# Growth of a dewetting hole under strong slip: limits and scaling

A hole in a non-wetting liquid film grows because uncovering the substrate lowers the surface energy. The displaced liquid gathers in a rim. If the rim slides as a plug and wall friction dominates, its drag is proportional to its width. If it also keeps its shape and is narrow compared with the hole, the width grows as the square root of the hole radius $R$, and a constant driving force gives $R\propto t^{2/3}$. We derive this law, three corrections to it, and the radii at which the corrections take over.

## 1. The model

All results rest on four premises.

1. **Liquid.** The film is Newtonian, incompressible and non-volatile, with constant viscosity $\eta$ and surface tension $\gamma$. Far from the hole it is at rest and has thickness $h$. Inertia and gravity are left out, and the surface energies do not depend on thickness.
2. **Driving force.** The substrate is flat, rigid and homogeneous. The spreading parameter $S$, the energy per area of the bare substrate minus that of the covered one, is negative. With the equilibrium contact angle $\theta$, Young's equation gives $|S|=\gamma(1-\cos\theta)$.
3. **Slip.** The wall stress is $k$ times the sliding velocity, with a constant friction coefficient $k=\eta/b$. This is the Navier condition, and $b$ is the slip length.
4. **Rim shape.** The hole is circular and the rim has width $w$. At distance $r$ from the centre, with $\xi=(r-R)/w$ between 0 and 1, the thickness is $H=h+p$, where $p=\varphi w\,\xi(1-\xi)$. The edge slope $\varphi$ is a constant parameter with $\varphi^2\ll1$. The step of height $h$ at $r=R$ carries no energy.

The parabolic ridge $p$ has height $\varphi w/4$ and cross-section $\varphi w^2/6$. It holds the volume $\pi R^2h$ removed from the hole, so

$$R^2h=\frac{\varphi}{3}\,w^2\left(R+\frac w2\right).\tag{1}$$

At small slope the ridge has an extra surface energy $\gamma(\partial_r p)^2/2$ per unit area. Relative to the unbroken film, the energy is therefore

$$E=-\pi R^2|S|+\frac{\pi}{3}\gamma\varphi^2w\left(R+\frac w2\right).\tag{2}$$

Let $u(r)$ be the velocity averaged over the thickness. The flow through a circle of radius $r$ equals the rate at which liquid accumulates outside it:

$$rHu=\frac{\partial}{\partial t}\int_r^{R+w}p\,r'\,dr'.\tag{3}$$

In the lubrication approximation, the velocity at height $z$ is a parabola with no stress at the free surface. With the Navier condition it is $v=C(bH+Hz-z^2/2)$, whose mean is $u=CH(b+H/3)$. Wall friction and shear together dissipate, per unit area,

$$k\,v(0)^2+\eta\int_0^H(\partial_z v)^2dz=\eta C^2H^2\left(b+\frac H3\right)=\frac{\eta u^2}{b+H/3}.$$

The wall takes the fraction $b/(b+H/3)$ of this loss, so the flow is a plug where $H\ll3b$.

The liquid is also stretched. We evaluate this loss with the mean velocity, for which the radial, azimuthal and vertical strain rates are $u_r=\partial_r u$, $u/r$ and $-(u_r+u/r)$. The dissipation per volume is $2\eta$ times the sum of their squares. With $V=dR/dt$, the balance of released and dissipated power reads

$$-V\frac{dE}{dR}=2\pi\int_R^{R+w}\left[\frac{\eta u^2}{b+H/3}+4\eta H\left(u_r^2+\frac{u\,u_r}{r}+\frac{u^2}{r^2}\right)\right]r\,dr.\tag{4}$$

Equations (1) to (4) determine $V(R)$.

## 2. Dimensional analysis

The seven quantities $R$, $t$, $h$, $b$, $\eta$, $\gamma$ and $|S|$ contain three dimensions. By Buckingham's theorem they form four groups, to which the slope is added:

$$\frac Rh=\Phi\left(\frac{|S|t}{\eta h},\ \frac bh,\ \varphi,\ \sigma\right),\qquad \sigma=\frac{\gamma\varphi^2}{2|S|}.$$

This leaves the growth exponent open. To fix it, suppose that the drag depends on $R$ and $h$ through the rim cross-section $A$, which is $hR/2$ for $w\ll R$, and that one loss mechanism acts.

- **Bulk viscosity.** The speed must be built from $|S|$, $\eta$ and $A$. The ratio $|S|/\eta$ is already a velocity, so $A$ drops out and $R\propto t$.
- **Wall friction.** The speed must be built from $|S|$, $k$ and $A$. The ratio $|S|/k$ is an area per time, so $V\propto|S|/(k\sqrt A)\propto R^{-1/2}$ and $R\propto t^{2/3}$.

For $w\ll R$, equation (1) gives the rim width

$$w_0=\sqrt{\frac{3hR}{\varphi}}.\tag{5}$$

Three ratios formed with this width organise the limits. Each equals one at its own crossover radius.

| Ratio | What it compares | Dependence on $R$ | Crossover radius |
|---|---|---|---|
| $\varepsilon=w_0/R$ | rim width with hole radius | $(R_h/R)^{1/2}$ | $R_h=3h/\varphi$ |
| $\chi=2\varphi b/w_0$ | stretching with wall friction | $(R_e/R)^{1/2}$ | $R_e=4\varphi^3b^2/(3h)$ |
| $m=\varphi w_0/(12b)$ | ridge height with $3b$ | $(R/R_b)^{1/2}$ | $R_b=48b^2/(\varphi h)$ |

The film thickness divided by the ridge height is $4\varepsilon/3$. A rim with $\varepsilon\ll1$ is thus both narrow compared with the hole and tall compared with the film, and we call it *mature*. In this text *strong slip* means $m\ll1$. To describe the crossovers we use the local exponent

$$n=\frac{d\ln R}{d\ln t}=\frac{Vt}{R},$$

with time counted from the instant at which the growth law in question extrapolates to $R=0$.

## 3. The two-thirds law

Let $\varepsilon$, $\chi$ and $m$ all tend to zero at fixed $\sigma$. The first term of (2) then supplies the power $2\pi R|S|V$. The ridge translates, so (3) gives $Hu=Vp$, and $u=V$ wherever $p\gg h$. The right side of (4) reduces to the wall friction $2\pi R\,kw_0V^2$. Per unit length of rim, the force balance is $|S|=kw_0V$, and the speed is

$$V_0=\frac{|S|\,b}{\eta}\sqrt{\frac{\varphi}{3hR}}.\tag{6}$$

Since $R^{1/2}V_0$ is constant, $R^{3/2}$ rises linearly in time, at the rate $(|S|b/2\eta)\sqrt{3\varphi/h}$. With our time origin the radius is

$$R_0(t)=\left(\frac{3\varphi\,S^2b^2}{4\eta^2h}\right)^{1/3}t^{2/3}.\tag{7}$$

The rim widens as $t^{1/3}$ and the speed falls as $t^{-1/3}$. Halving the film thickness multiplies the radius at a given time by $2^{1/3}$. Viscosity and slip length enter as the ratio $k=\eta/b$, so a record of $R(t)$ in this regime cannot separate them.

The exponent does not depend on the parabolic profile. Any fixed shape of cross-section $c\,\varphi w^2$ has $w^2=hR/(2c\varphi)$, which multiplies (7) by $(6c)^{1/3}$.

## 4. Hole size: mature and young rims

### Large holes, $\varepsilon\ll1$

Keep plug flow without stretching, and retain the first order in $\varepsilon$. In (3), the coordinate $\xi$ changes at fixed $r$ at the rate $-(V+\xi\dot w)/w$, where a dot is a time derivative. To this order $\dot w=\varepsilon V/2$ and $\varphi w^2R=3hR^2$, so

$$Hu\simeq Vp\left(1+\frac{\varepsilon\xi}{2}\right)+hV(1-g),\qquad g=3\xi^2-2\xi^3.$$

The first term moves and widens the ridge, and the second fills it. With $q=\xi(1-\xi)$ and $\delta=h/(\varphi w)\simeq\varepsilon/3$,

$$\frac uV\simeq1+\frac{\varepsilon\xi q/2-\delta g}{\delta+q}.\tag{8}$$

The velocity equals $V$ at the hole's edge. It falls to zero at the outer edge, within a layer of width $\delta$ in $\xi$.

The friction is proportional to $w\int_0^1u^2r\,d\xi$. Relative to its leading value it has five corrections.

- The weight $r=R(1+\varepsilon\xi)$ adds $\varepsilon/2$.
- The widening term in (8) adds another $\varepsilon/2$.
- The term linear in $\delta g$ adds $-2\delta\ln(1/\delta)$. Because $g(\xi)+g(1-\xi)=1$, the integral of $g/(\delta+q)$ is half that of $1/(\delta+q)$, and the latter collects $\ln(1/\delta)$ from each edge.
- The square of the term in $\delta g$ adds $\delta$. It comes from the outer layer, where $g\simeq1$ and $q\simeq1-\xi$.
- Equation (1) gives $w\simeq w_0(1-\varepsilon/4)$, which adds $-\varepsilon/4$.

Their sum is $13\varepsilon/12-(2\varepsilon/3)\ln(3/\varepsilon)$. The driving force changes as well. The second term of (2) grows as $R^{3/2}$ and lowers the force per unit length to $|S|(1-\sigma\varepsilon/2)$. Dividing force by drag gives

$$\frac{V}{V_0}\simeq1+\varepsilon\left(\frac23\ln\frac3\varepsilon-\frac{13}{12}-\frac\sigma2\right).\tag{9}$$

The correction decays as $R^{-1/2}\ln R$. It is positive for small enough $\varepsilon$, because the outer part of the rim slides more slowly than the edge and dissipates less.

### Small holes, $\varepsilon\gg1$

For $R\ll R_h$ the ridge is wider than the hole. Equation (1) can be written $w^3+2Rw^2=w_1^3$ with $w_1=(6R^2h/\varphi)^{1/3}$, and expanding in $R/w_1$ gives $w\simeq w_1-2R/3$.

The ridge energy in (2) now scales as $w_1^2\propto R^{4/3}$. As $R\to0$ it outweighs the gain, which scales as $R^2$. Then $dE/dR>0$ and the hole closes. Growth in this model therefore needs a starting hole of finite size.

## 5. Large slip length: stretching takes over

Raising $b$ lowers the wall friction but leaves the stretching term of (4) unchanged. To find that term for a mature rim, let $x$ be the distance inward from the outer edge. There $p\simeq\varphi x$, and (8) becomes $u\simeq V\varphi x/(h+\varphi x)$. The dissipation per unit length of rim is

$$\int_0^\infty4\eta(h+\varphi x)\left(\frac{du}{dx}\right)^2dx=4\eta V^2h^2\varphi^2\int_0^\infty\frac{dx}{(h+\varphi x)^3}=2\eta\varphi V^2.$$

Over the rest of the rim the strain rates are of order $V/R$, and their contribution vanishes with $\varepsilon$. For $\varepsilon\to0$ and $m\to0$ the force balance is $|S|=(kw_0+2\eta\varphi)V$. The ratio of the two drags is the $\chi$ of section 2. Integrating $dt=dR/V$ gives

$$V=\frac{V_0}{1+\chi},\qquad t=\frac{2R}{3V_0}\left(1+\frac{3\chi}{2}\right),\qquad n=\frac{2+3\chi}{3+3\chi}.\tag{10}$$

- For $\chi\ll1$ the speed is $V_0(1-\chi)$ and the exponent is $2/3+\chi/3$.
- For $\chi\gg1$ the speed is $(|S|/2\eta\varphi)(1-1/\chi)$, which tends to a constant independent of $b$.
- At $R=R_e$ the exponent is $5/6$, midway between the two limits.

The limiting speed $|S|/(2\eta\varphi)$ contains the slope prescribed by premise 4. Now drop the prescribed ridge and set $k=0$. The flow $u=RV/r$ then conserves volume while the whole film keeps the thickness $h$. The stretching term of (4), integrated from $R$ to infinity, is $4\pi\eta hV^2$. Equating it to $2\pi R|S|V$ gives

$$R\propto\exp\left(\frac{|S|t}{2\eta h}\right).$$

A frictionless film thus opens exponentially, without a rim.

## 6. Small slip length: shear takes over

As the ridge grows, its height reaches $3b$ and the flow ceases to be a plug. Take $\varepsilon\to0$ and $\chi\to0$ at fixed $m$. Since $h/b=4\varepsilon m$, this limit includes $h\ll b$. Then $u=V$ and $H/(3b)=4m\xi(1-\xi)$, and (4) becomes

$$|S|=kw_0V f(m),\qquad f(m)=\int_0^1\frac{d\xi}{1+4m\xi(1-\xi)}=\frac{\operatorname{arsinh}\sqrt m}{\sqrt{m(1+m)}}.\tag{11}$$

Define a speed and a time by

$$V_b=\frac{\varphi|S|}{12\eta},\qquad t_b=\frac{R_b}{V_b}=\frac{576\,\eta b^2}{\varphi^2h|S|}.$$

Then $V=V_b/(mf)$ and $R=R_bm^2$, so $dt=2t_bm^2f\,dm$. The substitution $m=\sinh^2a$ turns this into $dt=4t_b\,a\sinh^4a\,da$, with the integral

$$\frac{t}{t_b}=a\left(\frac{\sinh4a}{8}-\sinh2a\right)+\frac{3a^2}{4}-\frac{\cosh4a-1}{32}+\frac{\cosh2a-1}{2}.\tag{12}$$

In this limit, films of different thickness, viscosity and slip length fall on one curve of $R/R_b$ against $t/t_b$. Its local exponent is $n=(t/t_b)/(m^3f)$.

### Strong slip, $m\ll1$

The mean of $4\xi(1-\xi)$ is $2/3$, so $f\simeq1-2m/3$ and $t/t_b\simeq(2m^3/3)(1-m/2)$. Inverting with $m_0=(3t/2t_b)^{1/3}$ gives $m\simeq m_0(1+m_0/6)$. Hence

$$\frac V{V_0}\simeq1+\frac{2m}{3},\qquad R\simeq R_0(t)\left(1+\frac{m_0}{3}\right),\qquad n\simeq\frac23+\frac m9.\tag{13}$$

The hole runs ahead of (7), because shear lets the upper layers move faster than the liquid at the wall.

### Weak slip, $m\gg1$

With $L=\ln4m$, the expansion $\operatorname{arsinh}\sqrt m\simeq L/2+1/(4m)$ gives $mf\simeq L/2-(L-1)/(4m)$. The speed with its first correction, and the time and exponent to leading order in $1/m$, are

$$V\simeq\frac{\varphi|S|}{6\eta L}\left(1+\frac{L-1}{2mL}\right),\qquad t\simeq\frac{6\eta R}{\varphi|S|}\left(L-\frac12\right),\qquad n\simeq1-\frac1{2L}.\tag{14}$$

The slip length has left the prefactor and remains inside the logarithm. The drag is that of two sheared wedges, each contributing $3\eta VL/\varphi$, with the logarithm cut off at the distance $3b/\varphi$ from the edge. Holding $L$ constant gives $R\propto t$, the linear law of dewetting without slip.

### The crossover

At $R=R_b$ the speed is 1.60 times $V_0$, and (12) gives $n$ = 0.737. The midpoint $n=5/6$ is reached at $m$ = 6.62, that is, at 43.8 times $R_b$. The crossover is broad because $m$ grows as the square root of $R$, and because $1-n$ falls as the inverse of a logarithm.

## 7. The window of the two-thirds law

To first order the corrections (9), (10) and (13) add:

$$\frac V{V_0}\simeq1+\varepsilon\left(\frac23\ln\frac3\varepsilon-\frac{13}{12}-\frac\sigma2\right)-\chi+\frac{2m}{3}.\tag{15}$$

Under the four premises, and with $\sigma$ of order one or smaller, (7) therefore holds for

$$\max(R_h,R_e)\ll R\ll R_b,\qquad \frac{R_b}{R_h}=\frac{16b^2}{h^2},\qquad\frac{R_b}{R_e}=\frac{36}{\varphi^4}.$$

**Slip length.** The two lower limits coincide at $b=3h/(2\varphi^2)$. Below this value $R_h$ sets the lower end, and the ratio of the ends grows as $b^2$. Above it $R_e$ sets the lower end, and more slip moves the window to larger holes at a fixed ratio.

**Thickness.** A thicker film raises $R_h$ and lowers $R_b$. The two meet at $h=4b$, so the law needs a film that is thin compared with the slip length.

**Slope.** The product $\chi m=\varphi^2/6$ is independent of $R$, $h$ and $b$. The larger of $\chi$ and $m$ is thus at least $\varphi/\sqrt6$, and it takes this value at $R=\sqrt{R_eR_b}$.

**Contact angle.** For small angles $|S|\simeq(\gamma\theta^2/2)(1-\theta^2/12)$. If we compare substrates at fixed $\varphi/\theta$ and fixed $b$, equation (7) gives $R_0\propto\theta^{5/3}(1-\theta^2/18)$ at a given time. The weak-slip speed (14) scales as $\theta^3$, apart from its logarithm.

## 8. Numbers for a polymer melt on a release layer

We represent PMMA on a fluorinated release layer by a model melt that obeys the four premises. All its material parameters are assumed, so the results belong to the model and are not properties of PMMA or of a particular coating.

The film is 20 nm thick and is baked for 60 s. We assume a viscosity of 10000 Pa s, a surface tension of 0.03 N/m, a contact angle of 0.5 rad, a rim slope of 0.3 and a slip length of 500 nm.

These inputs give $|S|$ = 0.00367 N/m, $k$ = 2.00 × 10¹⁰ Pa s/m and $\sigma$ = 0.368. The crossover radii are $R_h$ = 0.200 µm, $R_e$ = 0.450 µm and $R_b$ = 2000 µm. The slip length exceeds $3h/(2\varphi^2)$ = 333 nm, so stretching sets the lower end of the window. At $\sqrt{R_eR_b}$ = 30 µm, both $\chi$ and $m$ equal 0.122.

At the end of the bake, (7) gives a radius of 11.1 µm. The rim is then 1.49 µm wide, and its ridge is 112 nm high. By (12), reaching $R_b$ would take 1.00 × 10⁵ s, so the bake ends long before the crossover to linear growth.

The first table compares (15) with the model's speed before expansion, found by solving (1) for $w$ and integrating (4) numerically with the velocity from (3).

| $R$ (µm) | $\varepsilon$ | $\chi$ | $m$ | $V_0$ (nm/s) | $V/V_0$ from (15) | $V/V_0$ from (4) |
|---|---|---|---|---|---|---|
| 2 | 0.316 | 0.474 | 0.0316 | 290 | 0.62 | 0.69 |
| 20 | 0.100 | 0.150 | 0.100 | 91.8 | 1.02 | 1.02 |
| 200 | 0.0316 | 0.0474 | 0.316 | 29.0 | 1.22 | 1.22 |
| 2000 | 0.0100 | 0.0150 | 1 | 9.18 | 1.68 | 1.63 |

In the first row stretching holds the speed below $V_0$, and in the last row shear lifts it above. At 20 µm the speed lies within a tenth of $V_0$. There the three terms of (15) partly cancel: the finite rim size contributes 0.10, stretching −0.15 and shear 0.067.

The sum of the three corrections in (15) is plotted against the hole radius, together with the limits (10) and (11) and the four numerical values from (4), for $h$ = 20 nm, $b$ = 500 nm, $\varphi$ = 0.3 and $\sigma$ = 0.368. The numerical speed lies close to the stretching limit at 2 µm and close to the shear limit at 2000 µm. In between it follows (15), which rises through $V/V_0=1$ without a plateau, so for these inputs the two-thirds law is only approximate even inside its window.

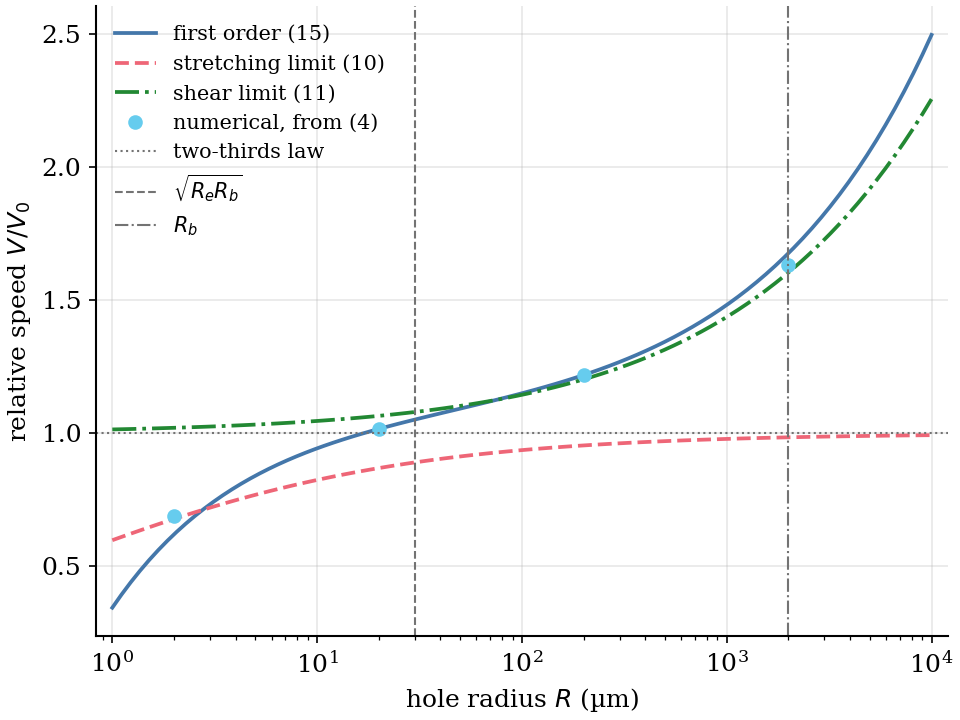

The second table adds two further assumed slip lengths, with the other inputs unchanged. The three ratios are evaluated at the radius $R_0$ that (7) gives at the end of the bake.

| $b$ (nm) | $R_e$ (µm) | $R_b$ (µm) | $R_0$ (µm) | $\varepsilon$ | $\chi$ | $m$ |
|---|---|---|---|---|---|---|
| 100 | 0.0180 | 80 | 3.79 | 0.230 | 0.0689 | 0.218 |
| 500 | 0.450 | 2000 | 11.1 | 0.134 | 0.201 | 0.0745 |
| 2500 | 11.2 | 50000 | 32.4 | 0.0785 | 0.589 | 0.0255 |

At a fixed bake time $R_0\propto b^{2/3}$, so $\varepsilon\propto b^{-1/3}$, $m\propto b^{-2/3}$ and $\chi\propto b^{2/3}$. Lowering the slip length gives a smaller hole with a less mature, more sheared rim. Raising it gives a larger hole in which stretching takes a greater share of the dissipation. For a given bake, the two-thirds law thus applies in a range of slip lengths that is bounded on both sides.